# Why does the terrace width of single-height steps on Si(001) depend exponentially on the step energy?

**Question.** I am modelling boron-doped Si(001) with straight, parallel, single-height steps. The surface stress normal to the steps differs by $F$ between neighbouring terraces and alternates from one terrace to the next. I represent the doping solely by a reduced effective step energy: I assume $\beta=$ 30 meV/nm for the doped model and $\beta_{\rm ref}=$ 50 meV/nm for a reference model. I also assume $F=$ 1 N/m and an elastic cutoff $a=$ 0.4 nm, the same in both models.

I was given the energy per area and the optimum terrace width

$$
e(l)=\frac{1}{l}\left[\beta-C\ln\frac{l}{\pi a}\right],\qquad C=\frac{F^2(1-\nu)}{2\pi\mu},\qquad l_0=\pi a\,e^{1+\beta/C}.
$$

Where do the logarithm and the factor $\pi$ come from, what exactly is $a$, and is $l_0$ the full period? I would like two derivations that check each other.

---

**Answer.** The logarithm comes from the displacement around a line force, and the $\pi$ comes from summing over an alternating array of such forces. The length $a$ is the half-width over which each step force is spread, for the profile defined below. The terrace width is $l_0$, so the full stress period is $2l_0$.

## Setup and conventions

The solid fills $z>0$, with $z$ pointing into it. Steps run along $y$ and sit at $x=jl$, with $j$ an integer. The solid is an isotropic elastic half-space with shear modulus $\mu$ and Poisson ratio $\nu$. Nothing depends on $y$ and $\varepsilon_{yy}=0$ (plane strain). Step height enters neither the elastic geometry nor the forces.

Let $\tau(x)$ be the $xx$ component of the surface stress and $u(x)$ the surface displacement along $x$. To first order in strain, the surface energy changes by

$$
\int\tau\,\frac{du}{dx}\,dx=-\int\frac{d\tau}{dx}\,u\,dx ,
$$

where $u$ is periodic, so the boundary terms cancel over a period. The surface therefore pulls on the solid with tangential force density $f=d\tau/dx$. Since $\tau$ jumps by $\pm F$, the steps carry line forces $+F,-F,+F,\dots$ per unit length.

The elastic energy stored in a linear solid is $\tfrac12\int fu\,dx$. Adding the surface term $-\int fu\,dx$ gives the relaxation energy

$$
E_{\rm rel}=-\frac12\int f\,u\,dx .
$$

A sharp line force has an infinite relaxation energy, so each force is spread with the normalised profile

$$
p(x)=\frac{a}{\pi(x^2+a^2)} .
$$

This defines $a$. The remaining, local cost is $\beta$, the mean energy per unit length of the steps in the pattern. Energies are measured from the unrelaxed surface without steps, with equal energy per area on both kinds of terrace.

## Derivation 1: Fourier modes of the half-space

**Response to one mode.** Apply the force density $f_k\cos kx$ with $k>0$. Use the Airy function

$$
\phi=\frac{f_k}{k}\,z\,e^{-kz}\sin kx ,
$$

with $\sigma_{xx}=\partial_z^2\phi$, $\sigma_{zz}=\partial_x^2\phi$ and $\sigma_{xz}=-\partial_x\partial_z\phi$. It is biharmonic and decays into the solid. At $z=0$ it gives

$$
\sigma_{zz}=0,\qquad \sigma_{xz}=-f_k\cos kx,\qquad \sigma_{xx}=-2f_k\sin kx .
$$

The outward normal is $-\hat z$, so the applied tangential traction is $-\sigma_{xz}=f_k\cos kx$, as required. Hooke's law in plane strain, with $\sigma_{zz}=0$ at the surface, gives

$$
\frac{du}{dx}=\frac{1-\nu}{2\mu}\sigma_{xx}=-\frac{1-\nu}{\mu}f_k\sin kx
\quad\Rightarrow\quad
u=\frac{1-\nu}{\mu k}f_k\cos kx .
$$

The average of $\cos^2kx$ is $1/2$, so the mode contributes

$$
e_k=-\frac{1-\nu}{4\mu k}f_k^2
$$

per unit area.

**Modes of the step array.** The force pattern has period $2l$, hence $k=n\pi/l$. The Fourier factor of $p$ is $e^{-ka}$. The cosine amplitude is

$$
f_n=\frac{F}{l}\left[1-(-1)^n\right]e^{-n\pi a/l},
$$

which equals $(2F/l)e^{-n\pi a/l}$ for odd $n$ and vanishes for even $n$.

**Sum.** Inserting these amplitudes,

$$
e_{\rm rel}=-\frac{(1-\nu)F^2}{\pi\mu l}\sum_{n\ \rm odd}\frac{e^{-2\pi na/l}}{n}
=-\frac{2C}{l}\,\operatorname{artanh}\!\left(e^{-2\pi a/l}\right).
$$

Because $\operatorname{artanh}(e^{-2s})=\tfrac12\ln\coth s$,

$$
\boxed{\,e_{\rm rel}=-\frac{C}{l}\ln\coth\frac{\pi a}{l}\,}
$$

For $a\ll l$, $\coth(\pi a/l)\to l/(\pi a)$. There is one step per width $l$, so adding $\beta/l$ gives

$$
e(l)=\frac1l\left[\beta-C\ln\frac{l}{\pi a}\right].
$$

## Derivation 2: line forces in real space

This route uses neither the Airy function nor the mode sum.

**One line force.** Let a force $Q$ per unit length act along $+x$ at the origin. In polar coordinates in the $xz$ plane, with $\theta$ measured from $+x$ into the solid, try a purely radial stress:

$$
\sigma_{rr}=-\frac{2Q}{\pi}\frac{\cos\theta}{r},\qquad \sigma_{\theta\theta}=\sigma_{r\theta}=0 .
$$

It satisfies the conditions of the problem:

- Equilibrium holds because $\partial_r\sigma_{rr}+\sigma_{rr}/r=0$.
- Compatibility holds because $\cos\theta/r$ is harmonic.
- The surface is traction-free away from the origin.
- The force on a half-disc balances, since $\int_0^\pi\sigma_{rr}\cos\theta\,r\,d\theta=-Q$, while the $z$ component integrates to zero.

On both sides of the force, the surface strain is

$$
\frac{du}{dx}=\frac{1-\nu}{2\mu}\sigma_{rr}=-\frac{(1-\nu)Q}{\pi\mu x},
$$

and therefore, up to a constant,

$$
u(x)=-\frac{(1-\nu)Q}{\pi\mu}\ln|x| .
$$

**Spread forces.** The profile $p$ is the Poisson kernel of a half-plane. Averaging $\ln|x|$ with it gives $\tfrac12\ln(x^2+a^2)$. Averaging again over the second force gives

$$
\ln|x|\ \longrightarrow\ \tfrac12\ln(x^2+4a^2).
$$

**Energy per step.** Two steps $j$ spacings apart carry forces whose product is $(-1)^jF^2$. The relaxation energy assigned to one step, with the factor $\tfrac12$ from $E_{\rm rel}$, is

$$
w=\frac{(1-\nu)F^2}{4\pi\mu}\sum_j(-1)^j\ln(j^2l^2+4a^2)
=\frac C2\sum_j(-1)^j\ln(j^2l^2+4a^2).
$$

The term $j=0$ is the self-energy of the spread force.

**Making the sum definite.** Keep the forces with $|j|<N$ in full and those at $|j|=N$ with half weight. Their total is zero for every $N$, so the unit of length inside the logarithm drops out. Shifting the centre of this set by one spacing adds a pair of opposite forces at each end. Their displacement near the centre falls as $1/N$, so the limit $N\to\infty$ treats all steps alike.

Put $q=2a/l$ and take $N=2M$. The exponential of the sum is

$$
q^2\,(4M^2+q^2)\left[
\frac{\prod_{m=1}^{M-1}(4m^2+q^2)}{\prod_{m=1}^{M}\left((2m-1)^2+q^2\right)}
\right]^2 .
$$

Separate the part that remains when $q=0$ inside the products and in the factor $4M^2+q^2$. By Wallis's product it tends to $\pi^2/4$. The other factors follow from Euler's products

$$
\prod_{m=1}^{\infty}\left(1+\frac{q^2}{4m^2}\right)=\frac{\sinh(\pi q/2)}{\pi q/2},\qquad
\prod_{m=1}^{\infty}\left(1+\frac{q^2}{(2m-1)^2}\right)=\cosh\frac{\pi q}{2}.
$$

The limit is therefore

$$
q^2\,\frac{\pi^2}{4}\left[\frac{\sinh(\pi q/2)}{(\pi q/2)\cosh(\pi q/2)}\right]^2
=\tanh^2\frac{\pi a}{l}.
$$

Hence $w=C\ln\tanh(\pi a/l)$. Dividing by $l$ gives

$$
\boxed{\,e_{\rm rel}=\frac wl=-\frac Cl\ln\coth\frac{\pi a}{l}\,}
$$

This agrees with the first derivation, including the number inside the logarithm. For $a\ll l$ the energy $e(l)$ follows as before.

## The optimum width

Differentiate with $\beta$, $F$ and $a$ held fixed:

$$
\frac{de}{dl}=\frac{1}{l^2}\left[C\ln\frac{l}{\pi a}-\beta-C\right].
$$

The bracket increases with $l$ and changes from negative to positive at

$$
\boxed{\,l_0=\pi a\,e^{1+\beta/C}\,},\qquad e(l_0)=-\frac{C}{l_0}.
$$

So this is the minimum of the logarithmic energy. The stress pattern repeats after two terraces, with period $2l_0$.

The width $l_0$ is the equilibrium width if steps can be added or removed, with up and down steps available to preserve the mean orientation. On a staircase of steps of one sign, height $h$ and miscut angle $\vartheta$, geometry fixes $l=h/\tan\vartheta$. Then $e(l)$ gives the energy at that width, but $l$ is not available for minimisation.

## Matching the step energy and the cutoff

The pair $(\beta,a)$ must come from the same split between local and elastic energy. If the cutoff $a$ is replaced by $a'$, the logarithmic energy $e(l)$ is unchanged when

$$
\beta'=\beta-C\ln\frac{a'}{a}.
$$

Substitution gives the same $l_0$. Taking $\beta$ from one convention and $a$ from another would multiply $l_0$ by a spurious factor.

## Numbers for the doped model

For the isotropic solid I use Voigt averages of compiled elastic constants of Si (Oses 2018): $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. With bulk modulus $B$,

$$
\mu=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
B=\frac{C_{11}+2C_{12}}{3},\qquad
\nu=\frac{3B-2\mu}{6B+2\mu}.
$$

These give $\mu=$ 68.0 GPa, $\nu=$ 0.218 and $C=$ 11.4 meV/nm.

| Quantity | Doped model | Reference model |
|---|---:|---:|
| $\beta$ (meV/nm) | 30 | 50 |
| $\beta/C$ | 2.63 | 4.38 |
| terrace width $l_0$ (nm) | 47.2 | 272 |
| stress period $2l_0$ (nm) | 94.5 | 544 |

These widths rest on the assumed $F$, $a$ and step energies, so they are results of the model. The reduction in $\beta$ shortens the period by the factor

$$
e^{(\beta_{\rm ref}-\beta)/C},
$$

which is 5.76 here. The cutoff cancels from this ratio because it is the same in both models.

The doped model has narrower terraces than the reference model at every stress difference $F$ in the figure, which shows $l_0$ for $\beta=$ 30 meV/nm and $\beta_{\rm ref}=$ 50 meV/nm, with $a=$ 0.4 nm and the elastic constants held fixed. Both widths fall steeply as $F$ grows. The curves also draw together, because their separation on the logarithmic axis is set by $(\beta_{\rm ref}-\beta)/C$ and $C$ grows as $F^2$.

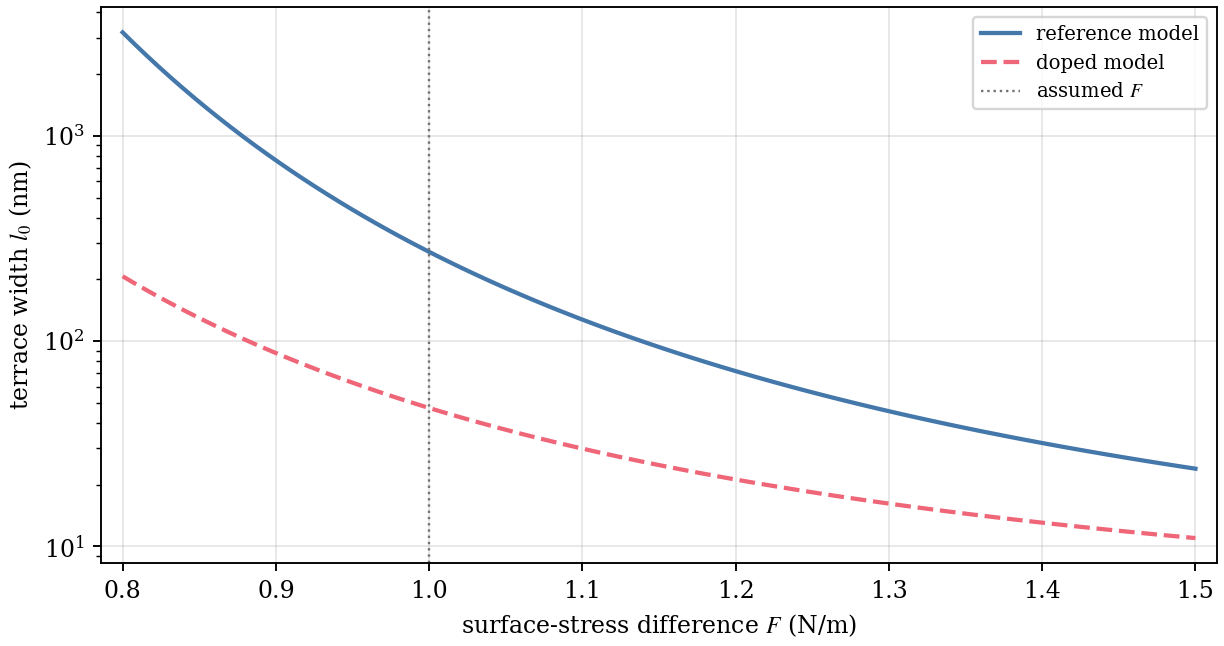

The condition $a\ll l$ can be checked with the full $\ln\coth$ energy. With $s=\pi a/l$, its stationary condition is

$$
\frac{\beta}{C}+\ln\tanh s+\frac{2s}{\sinh2s}=0 .
$$

Expanding to order $s^2$ gives $\ln s=-(1+\beta/C)+s^2$, so the full optimum is shorter than $l_0$ by the fraction $(\pi a/l_0)^2$ to leading order. Solving the full condition for the doped model gives a fractional shift of 7.1 × 10⁻⁴.

## What each route assumes

**Both routes** assume:

- a linear, isotropic half-space in plane strain, with no mean strain imposed;
- straight, equally spaced steps carrying tangential forces $\pm F$, with no further force dipoles;
- $F$, $\beta$ and $a$ independent of $l$;
- the spread profile $p$, and $a\ll l$ for the final logarithmic form.

**Derivation 1** also uses periodicity from the start. It needs the response to each sinusoidal force and the Fourier factor of $p$. The mean force vanishes, so no $k=0$ response is needed.

**Derivation 2** starts from the stress field of a single line force and superposes displacements. Its pair energy holds for any spacing. Equal spacing enters in the sum over $j$, and the symmetric cut with half-weight ends gives that sum a definite limit.